The charge-sheet window of a germanium-on-silicon avalanche diode

THE STATEMENT AND ITS TERMS

On the claim. A diode that absorbs light in germanium and multiplies the carriers in silicon has two fields to be set and one bias voltage to set them with. The second adjustment is the dose N_s of an acceptor layer, the charge sheet, placed between the two regions. Let absorber and multiplier be undoped, and let the silicon work at the field E_m. The germanium field E_a then lies between two prescribed limits E_min and E_max when the dose obeys

ε_Si E_m − ε_Ge E_max ≤ qN_s ≤ ε_Si E_m − ε_Ge E_min,   (1)

and lies outside them when it does not. Units are SI, q is the positive elementary charge, and ε_Si and ε_Ge are absolute permittivities, each the relative permittivity times ε₀. Every member of (1) is therefore a charge per unit area.

On the stack. The layers are planar and laterally uniform. The coordinate x starts at the edge of an n⁺ silicon contact. The silicon multiplier fills 0 < x < w_m. The charge layer, also silicon, has thickness t and ends at the heterointerface x_h = w_m + t. The germanium absorber, of thickness w_a, runs from there to a p⁺ contact at L = x_h + w_a. The local permittivity ε(x) is ε_Si before x_h and ε_Ge after it.

On signs. Reverse bias raises the potential φ of the n⁺ side, so the field E = −dφ/dx points toward +x and is counted positive. An electron freed in the absorber drifts toward −x, through the charge layer and into the multiplier. The total drop is U = φ(0) − φ(L). It equals the applied reverse voltage plus a built-in voltage, which is taken as constant.

On the word "dose". The charge layer holds ionised acceptors of density N(x) ≥ 0. Once its holes are removed, its charge density is −qN(x). The dose and its centroid are

N_s = ∫ N(x) dx,   x_c = (1/N_s) ∫ x N(x) dx,   (2)

with both integrals taken over the layer. An atom that is not ionised does not count toward N_s.

On the three fields. E_m is chosen to give the wanted avalanche. E_min is the least field accepted for drifting photoelectrons out of the absorber, and E_max is the greatest accepted in view of field-driven carrier generation there. All three enter as specifications, with 0 < E_min < E_max.

On the state described. The diode is static and waiting for a photon, and no avalanche current flows. The depletion approximation is adopted: a depleted region holds no mobile charge, an undepleted part of the charge layer is neutral and free of field, and an absorber behind such a part is taken as free of field too. The contacts carry their charge on the planes x = 0 and x = L. The heterointerface carries none.

On three abbreviations. The integral of dx/ε over a slab is its reciprocal capacitance per unit area, called its elastance. The elastances from the n⁺ contact to the centroid, from the centroid to the p⁺ contact, and across the whole stack are

S_m = x_c/ε_Si,
S_a = (x_h − x_c)/ε_Si + w_a/ε_Ge,
S = S_m + S_a = x_h/ε_Si + w_a/ε_Ge.   (3)

Whenever the dose is varied below, the shape of its profile is held fixed, so these three quantities stay constant.

FIRST ROUTE: FOLLOWING THE FLUX WITH GAUSS'S LAW

On the quantity to follow. The displacement D = εE obeys Gauss's law in the form

dD/dx = ρ,   (4)

where ρ is the density of all charge other than polarisation charge. The permittivity stands inside the derivative, so (4) holds across a change of material. The method is to start in the multiplier, where the field is specified, and carry D through to the absorber. The charge layer is supposed fully depleted for now, and that supposition is checked afterwards.

Through the multiplier. Here ρ = 0, so D is constant. The permittivity is constant as well, and one number E_m describes the whole layer. The displacement arriving at the charge layer is ε_Si E_m.

Through the charge layer. Let P(x) be the partial dose, the integral of N from w_m to x. It is zero in the multiplier, rises through the charge layer, and keeps the value N_s from x_h onward. Integration of (4) with ρ = −qN gives

D(x) = ε_Si E_m − qP(x).   (5)

Each acceptor ends a share of the flux that left the n⁺ contact. The flux remaining at x_h is ε_Si E_m − qN_s, whatever the shape of the profile. No limit t → 0 has been taken, so the "sheet" may have any thickness.

Across the heterointerface. Enclose a patch of the interface in a flat box and let the height of the box shrink to zero. The enclosed charge vanishes, so D is the same on both faces. The field itself jumps: on the silicon side it is ε_Ge/ε_Si times its value on the germanium side. This step is the reason why each field in (1) carries the permittivity of its own material.

Through the absorber. Again ρ = 0, so the field is uniform, and its value E_a satisfies

ε_Ge E_a = ε_Si E_m − qN_s.   (6)

Because the field is uniform, a bound on this one number is a bound at every depth of the absorber.

On the order of the limits. Multiply E_min ≤ E_a ≤ E_max by the positive number ε_Ge and insert (6):

ε_Ge E_min ≤ ε_Si E_m − qN_s ≤ ε_Ge E_max.

The left inequality rearranges to qN_s ≤ ε_Si E_m − ε_Ge E_min. The right one rearranges to qN_s ≥ ε_Si E_m − ε_Ge E_max. Together they are (1). The largest permitted field fixes the smallest permitted dose, because a smaller dose lets more flux through to the germanium.

On the supposed depletion. For a dose that satisfies (1), equation (5) and P(x) ≤ N_s give D(x) ≥ ε_Ge E_min > 0 throughout the stack. The potential then falls monotonically from one contact to the other and has no minimum in the charge layer where holes could remain. The supposition of full depletion is thus consistent for every dose in the window.

On doses outside the window. Below the lower edge, (6) gives E_a > E_max. Between the upper edge and qN_s = ε_Si E_m, it gives 0 ≤ E_a < E_min. For a still larger dose, (5) reaches zero inside the charge layer, at the point where qP(x) = ε_Si E_m. Depletion ends there, and the negative E_a that (6) would give is replaced by E_a = 0, which again falls short of E_min. Condition (1) is therefore necessary as well as sufficient.

On the width. Subtracting the edges of (1) gives a range of doses ε_Ge(E_max − E_min)/q. The silicon field has dropped out: a change of E_m slides the window along the dose axis without changing its width. If the lower edge comes out negative, the condition N_s ≥ 0 takes its place.

On the voltage, which has not yet appeared. The drop U is the integral of D/ε from 0 to L. The first term of (5) contributes Sε_Si E_m. For the second term, integration by parts shows that the integral of P over the charge layer is N_s(x_h − x_c), while over the absorber it is N_s w_a. Dividing each by its permittivity and using (3) gives

U = Sε_Si E_m − qN_s S_a.   (7)

A larger dose thus reaches the same silicon field at a lower voltage.

SECOND ROUTE: MINIMISING A FUNCTIONAL AT FIXED VOLTAGE

On the starting point. This route prescribes the voltage and treats both fields as unknown. It uses none of (4) to (7). Its premise is Dirichlet's principle for linear dielectrics with fixed charge: among all continuous, piecewise smooth potentials with φ(0) = U and φ(L) = 0, the electrostatic potential is the one that minimises

Φ[φ] = ∫ (½ εφ′² − ρφ) dx.   (8)

The integral runs from 0 to L, and a prime denotes d/dx. The first term has the form of the field energy per unit area. The second enters with a minus sign, so Φ is to be distinguished from that energy. The charge layer is again taken as depleted, subject to a later check.

On why there is one minimum. Add to φ a function η that vanishes at both contacts. Then Φ changes by a part linear in η and by the part ½ ∫ εη′² dx. The latter is positive unless η is zero everywhere, because ε > 0. The minimum is therefore unique, and it is characterised by the vanishing of the linear part:

∫ (εφ′η′ − ρη) dx = 0 for every such η.   (9)

This condition is linear in φ and ρ together. If two potentials are the minimisers for two sets of charges and voltages, their sum is the minimiser for the summed charges and voltages. It is enough, then, to solve the problem for a single plane of acceptors and to add planes afterwards.

On a slab without charge. Consider any slab of elastance Z across which the potential drops by u. The Cauchy–Schwarz inequality, applied to the functions E√ε and 1/√ε, gives

u² = (∫ E dx)² ≤ (∫ εE² dx)(∫ dx/ε) = Z ∫ εE² dx.

Equality holds when the two functions are proportional, that is, when E is proportional to 1/ε. The prescribed drop fixes the constant of proportionality. The best field and the least contribution to Φ are

E = u/(Zε),   ½ ∫ εE² dx = u²/(2Z).   (10)

The slab may contain the heterointerface. No matching condition has been imposed there, since the minimisation supplies the field on both sides.

On a single plane. Put ν acceptors per unit area on a plane x = s within the charge layer. The plane divides the stack into two slabs without charge. Their elastances are S₁ = s/ε_Si on the n⁺ side and S₂ = S − S₁ on the p⁺ side. Call the potential of the plane ψ, so that the two drops are U − ψ and ψ. The plane carries the charge −qν per unit area, and the term −ρφ in (8) integrates to +qνψ. With each slab at its best field (10), the functional becomes a function of one number:

Φ(ψ) = (U − ψ)²/(2S₁) + ψ²/(2S₂) + qνψ.   (11)

On the minimisation. The coefficient of ψ² in (11) is S/(2S₁S₂), and the coefficient of ψ is qν − U/S₁. Completing the square gives

Φ(ψ) = Φ(ψ₀) + S(ψ − ψ₀)²/(2S₁S₂),
ψ₀ = S₂(U − qνS₁)/S.   (12)

The minimum lies at ψ₀. The drop across the first slab is then U − ψ₀ = S₁(U + qνS₂)/S. Inserting the two drops in (10) gives

εE = (U + qνS₂)/S for x < s,
εE = (U − qνS₁)/S for x > s.   (13)

At fixed voltage the plane raises the field on the multiplier side and lowers it on the absorber side. The weight of each change is the elastance of the opposite side divided by S.

On adding the planes. Cut the charge layer into slices with ν = N(s) ds. By the linearity of (9), the full solution is the solution with drop U and no charge, plus one solution with zero drop for each slice. The multiplier lies on the n⁺ side of every slice and the absorber on the p⁺ side of every slice. Since S₁ is linear in s, definitions (2) and (3) give ∫ N S₁ ds = N_s S_m and ∫ N S₂ ds = N_s S_a. The sums of (13) are

ε_Si E_m = (U + qN_s S_a)/S,
ε_Ge E_a = (U − qN_s S_m)/S.   (14)

The profile enters these two fields through its dose and its centroid.

On punch-through. The absorber field in (14) is positive when U exceeds

U_pt = qN_s S_m,

the punch-through voltage. By (13), no slice contributes less than −qνS₁/S to εE at any point. Hence εE ≥ (U − U_pt)/S everywhere, and above punch-through the depleted state is consistent. Below punch-through, (14) would reverse the absorber field and put a potential minimum in the charge layer. Holes then remain in that layer, the absorber is free of field by the adopted approximation, and the limit E_min is missed.

On the window in terms of voltage. By the second line of (14), the requirement E_min ≤ E_a ≤ E_max is equivalent to

Sε_Ge E_min ≤ U − qN_s S_m ≤ Sε_Ge E_max.   (15)

In the plane of dose and voltage this is a strip parallel to the punch-through line. The middle member is U − U_pt, a difference of two voltages, from which the built-in voltage cancels.

On the last step. The specification of E_m selects a line in the same plane. By the first line of (14), that line is U = Sε_Si E_m − qN_s S_a. Along it the middle member of (15) becomes

Sε_Si E_m − qN_s(S_a + S_m) = S(ε_Si E_m − qN_s).

Divide (15) by S and solve each inequality for qN_s. The result is (1), with all thicknesses cancelled. The line just used also coincides with (7), so the two routes agree on the operating voltage as well as on the window.

On what is held fixed. The window (1) is the cut through the strip at constant E_m, which means that the bias is readjusted for each dose. The cut at constant U is a different one. Solving (15) directly gives

(U − Sε_Ge E_max)/S_m ≤ qN_s ≤ (U − Sε_Ge E_min)/S_m.

This interval is wider than (1) by the factor S/S_m. Across it the silicon field is no longer constant: by (14), E_m rises with dose at the rate qS_a/(Sε_Si).

WHAT EACH ROUTE ASSUMES

On the shared premises. Both routes take a static, one-dimensional stack in the depletion approximation. Both take the ionised acceptors of the charge layer as the entire charge between the contacts, which excludes doping of absorber and multiplier, interface charge and the charge of moving carriers. Both treat E_m, E_min and E_max as given numbers. These premises are the range of validity of (1).

On the premises of the first route. It needs Gauss's law between a point in the multiplier and a point in the absorber, and the relation D = εE at those two points. The steps leading to (6) use no thickness, no voltage, no model of the contacts and no permittivity of the charge layer. Depletion reaching into a contact therefore leaves (1) unchanged. So does a dipole layer at the heterointerface, which shifts the potential but has no net charge. The remaining information about the stack is first needed for the voltage (7).

On the premises of the second route. It needs the whole stack: equipotential contacts at fixed positions, a prescribed drop between them, a continuous potential and every thickness. The permittivity must be positive everywhere for the minimum to exist, and independent of field everywhere for the slices to add. The charge must stay fixed while the potential is varied. In return the route gives each field separately as a function of bias and dose, and with them the punch-through voltage and the strip (15).

On the sense of "independent". Neither derivation uses an equation obtained in the other, but both express the same electrostatics. Integrating (9) by parts, with D = −εφ′, gives ∫ (D′ − ρ)η dx = 0 for every η, which is (4). The agreement of the routes checks signs, factors and boundary terms. It does not test the premises that they share.

On relaxing the premise about charge. Let the heterointerface carry a fixed charge qN_i per unit area, and let the absorber hold a uniform density N_a of ionised acceptors, with both the charge layer and the absorber still depleted. By (4), D now rises by qN_i at the interface and falls by qN_a w_a across the absorber. The germanium field is greatest at x_h and least at L. Applying E_max at the first point and E_min at the second gives

ε_Si E_m − ε_Ge E_max ≤ q(N_s − N_i) ≤ ε_Si E_m − ε_Ge E_min − qN_a w_a.   (16)

Interface charge shifts the window by N_i. Absorber doping lowers its upper edge by N_a w_a and so narrows it.

THE WINDOW OF A SINGLE-PHOTON DIODE

On the operating field. A single-photon diode is armed at an excess voltage V_ex above breakdown. Take breakdown to occur at a multiplier field E_br that does not depend on the dose, and let it occur above punch-through. The breakdown voltage is then U_br = Sε_Si E_br − qN_s S_a. By (14), raising the voltage by V_ex adds V_ex/S to the displacement in both regions, so that

E_m = E_br + V_ex/(Sε_Si),   (17)

while the germanium field rises by V_ex/(Sε_Ge). Neither increment depends on the dose.

On keeping the limits over the whole swing. Suppose that the germanium field must stay within its limits at every bias from breakdown to the armed state. Since it grows with bias, E_min must be met at breakdown and E_max in the armed state. The two windows (1) overlap in

ε_Si E_br + V_ex/S − ε_Ge E_max ≤ qN_s ≤ ε_Si E_br − ε_Ge E_min.   (18)

The swing takes V_ex/(qS) from the range of doses. That range shrinks to a point at V_ex = Sε_Ge(E_max − E_min).

On the model diode. The wavelength is 1.55 µm, the multiplier is 1.5 µm thick, and the excess voltage is 5 V. All other parameters are assumed round values, so the results belong to the model. The assumed relative permittivities are 12 for the silicon and 16 for the germanium. The absorber has an assumed thickness of 1 µm, and the charge layer is uniform with an assumed thickness of 0.1 µm. The assumed fields are E_br = 300 kV/cm, E_min = 10 kV/cm and E_max = 100 kV/cm.

On where the wavelength enters. The photon energy hc/λ is 0.800 eV. It lies between the assumed absorption thresholds of 0.7 eV for the germanium and 1.1 eV for the silicon, so the model absorbs this light in the germanium and transmits it through the silicon. The wavelength thereby selects the absorber, although it does not appear in (1).

On the edges. Equation (3) gives ε₀S_m = 0.129 µm, ε₀S_a = 0.0667 µm and ε₀S = 0.196 µm. By (17) the armed silicon field is 321 kV/cm. Without a charge sheet, (6) would put 241 kV/cm in the germanium, which exceeds E_max. At the armed field, (1) reads

1.25 × 10¹² cm⁻² ≤ N_s ≤ 2.04 × 10¹² cm⁻².

By (15), the armed diode must sit between 3.13 V and 31.3 V above punch-through. Requiring the limits over the whole swing, as in (18), keeps the lower edge and brings the upper edge down to 1.90 × 10¹² cm⁻². The centre of that window is 1.57 × 10¹² cm⁻², with a tolerance of ±21 percent. It would close at an excess voltage of 28.2 V.

On three trial doses. A dose of 10¹² cm⁻² gives a germanium field of 112 kV/cm at breakdown and 128 kV/cm when armed. Both exceed E_max, so this dose is too small.

A dose of 1.6 × 10¹² cm⁻² gives 44.0 kV/cm and 60.0 kV/cm, both within the limits. This diode punches through at a total drop of 37.4 V and breaks down at 51.2 V.

A dose of 1.95 × 10¹² cm⁻² gives 4.5 kV/cm and 20.4 kV/cm. It satisfies (1) in the armed state but falls below E_min at breakdown, and so fails (18).

The germanium field at breakdown and in the armed state is compared with its two limits in the figure, where (6) is plotted against the dose with the silicon field held at 300 and 321 kV/cm respectively. The two lines fall in parallel, 16.0 kV/cm apart. The window (18) opens where the armed line drops below E_max, at 1.25 × 10¹² cm⁻², and ends where the breakdown line reaches E_min, at 1.90 × 10¹² cm⁻².

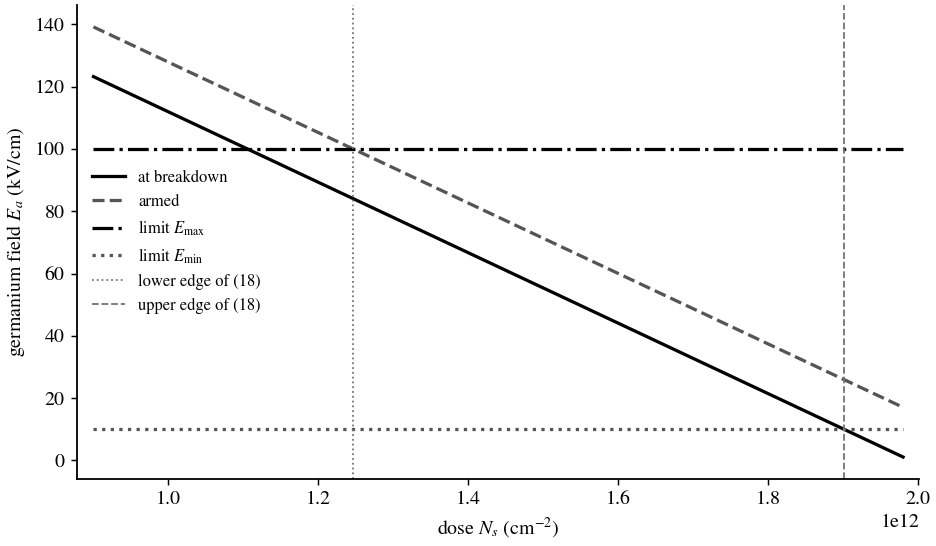

On an error in the dose. Let the second trial dose be exceeded by 5 percent. At fixed silicon field, (6) lowers the germanium field by 9.05 kV/cm. At fixed voltage, (14) lowers it by the smaller amount 5.97 kV/cm. In the second case, however, the breakdown voltage has fallen by qS_a times the added dose, or 0.965 V, and the excess voltage has grown by the same amount.

On how undoped the absorber must be. By (16), an assumed acceptor background of 10¹⁵ cm⁻³ lowers the upper edge of the window by 1.00 × 10¹¹ cm⁻². The window for the whole swing shrinks to a point when N_a w_a equals its undoped width, which in the model happens at N_a = 6.55 × 10¹⁵ cm⁻³. Above that density no dose keeps the entire absorber between E_min and E_max from breakdown to the armed state.